## Three-ion energy and a critical axial ratio in model zinc

**Problem.** Model zinc as an hcp crystal with assumed valence $Z=2$, assumed lattice constant $a=2.7$ Å and assumed axial ratio $\gamma=c/a=1.85$. The shortest in-plane reciprocal vectors, of length $g$, have an assumed screened form factor $w=0.5$ eV.

1. Find the third-order energy per ion from closed triangles of these vectors.
2. At fixed volume and $w$, find the $\gamma$ at which the circumradius of these triangles equals the Fermi wavevector $k_F$, and the singularity of the energy there.

Premises: zero temperature, free-electron bands, a local pseudopotential without uniform part, and linear Hartree screening.

### Step 1: from a sum to a triangle

With $S(\mathbf q)=N^{-1}\sum_l e^{-i\mathbf q\cdot\mathbf R_l}$ and atomic volume $\Omega_0$,

$$\frac{E_3}{N}=\Omega_0\sum_{\mathbf q_1+\mathbf q_2+\mathbf q_3=0}\Lambda_3\prod_{i=1}^3 S(\mathbf q_i)w(q_i).$$

Terms with three distinct ions depend on two separations jointly, so they give unpaired forces.

Let $\mathbf a_i$ be the corners of the triangle with sides $q_i$, $\varepsilon_i=\hbar^2|\mathbf k+\mathbf a_i|^2/2m$, and $f_i$ the occupations. Third-order perturbation theory, with each loop counted from three starts, gives

$$\Lambda_3=\frac13\,2\!\int\!\frac{d^3k}{(2\pi)^3}\sum_i\frac{f_i}{(\varepsilon_i-\varepsilon_j)(\varepsilon_i-\varepsilon_l)}.$$

**Pause: which origin simplifies this?** The circumcentre, where every $|\mathbf a_i|=R$. The Hermite–Genocchi formula turns the sum into an average of $f''(\sum_i x_i\varepsilon_i)$ over weights $x_i$. With $\boldsymbol\rho=\sum_i x_i\mathbf a_i$,

$$\sum_i x_i|\mathbf k+\mathbf a_i|^2=|\mathbf k+\boldsymbol\rho|^2+R^2-\rho^2.$$

The $\mathbf k$ integral is then the second derivative of a sphere's volume with respect to the Fermi energy. For triangle area $A$,

$$\Lambda_3=\frac{m^2T}{6\pi^2\hbar^4A},\qquad T=\int_{\rm triangle}\frac{d^2\rho}{\sqrt{\rho^2+k_F^2-R^2}},$$

restricted to a positive radicand.

### Step 2: the closed form

Take an acute triangle with angle $\theta_i$ opposite $q_i$. Side $i$ lies at distance $h_i=R\cos\theta_i$ from the circumcentre. For $R<k_F$ and $s=\sqrt{k_F^2-R^2}$, polar integration gives

$$T=\sum_i R\cos\theta_i\ln\frac{2k_F+q_i}{2k_F-q_i}-2s\Big[\pi-\sum_i\arctan\frac{s\tan\theta_i}{k_F}\Big].$$

For $R>k_F$ with all $q_i<2k_F$, put $\sigma=\sqrt{R^2-k_F^2}$; the second term becomes $-2\sigma\sum_i\operatorname{artanh}(\sigma\tan\theta_i/k_F)$.

**Pause: where are the singularities?**

- At $R=k_F$, the term $-2\pi s$ exists on one side.
- As $q_i\to2k_F$ from below at fixed triangle, $\partial T/\partial(k_F^2)$ contains $\int_0^{\theta_i}d\phi\,(h_i^2/\cos^2\phi-\sigma^2)^{-1/2}$. At $\phi=0$ the radicand is $\delta_i=k_F^2-q_i^2/4$, so the slope diverges as $-\ln\delta_i/(2h_i)$.

A phonon $\mathbf Q$ samples $\Lambda_3(\mathbf Q,\mathbf G-\mathbf Q,-\mathbf G)$, with $\mathbf G$ a reciprocal vector. Where the coefficient is nonzero, its dynamical matrix inherits these anomalies.

### Step 3: numbers

The triangles are equilateral:

- $\Omega_0=\sqrt3a^3\gamma/4=15.8$ Å³
- $k_F=(3\pi^2Z/\Omega_0)^{1/3}=1.554$ Å⁻¹
- $g=4\pi/(\sqrt3a)=2.687$ Å⁻¹
- $R=g/\sqrt3=1.551$ Å⁻¹
- $A=\sqrt3g^2/4=3.13$ Å⁻²

Hence $T=5.55$ Å⁻¹ and $\Lambda_3=5.17 \times 10^{-4}$ eV⁻² Å⁻³.

**Pause: predict the sign of the energy.** With basis ions at $(0,0,0)$ and $(\frac13,\frac23,\frac12)$, each triangle has $S^3=-1/8$. Two triangles with six orderings each give 12 terms:

$$\frac{E_3}{N}=-\frac32\Omega_0\Lambda_3w^3=−1.53\ \text{meV}.$$

### Step 4: the critical axial ratio

Setting $R=k_F$ for $Z=2$ gives

$$\gamma_c=\frac{81}{8\sqrt3\,\pi}=1.861.$$

At fixed volume, $s=k_F\sqrt{1-(\gamma/\gamma_c)^{2/3}}$ below $\gamma_c$. Since $w>0$, the term $-2\pi s$ raises the energy, and $d(E_3/N)/d\gamma\to-\infty$ as $\gamma\to\gamma_c$ from below. Above $\gamma_c$ the slope starts finite, because $T$ there depends smoothly on $\sigma^2$. At $\gamma_c$ this contribution is $-1.68$ meV per ion, lower than at the starting ratio.

The energy rises from its value at $\gamma_c$ on both sides, but close to $\gamma_c$ it does so as the square root of the distance below and only linearly above. The plot shows this rise against $|\gamma-\gamma_c|$ on logarithmic axes, with the atomic volume fixed at 15.8 Å³ and $w=0.5$ eV.

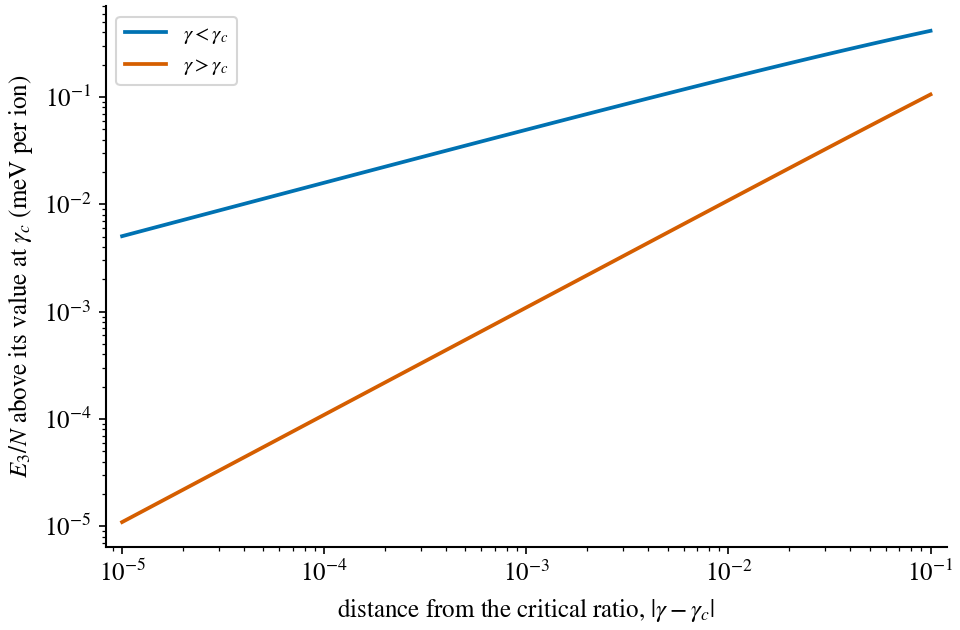

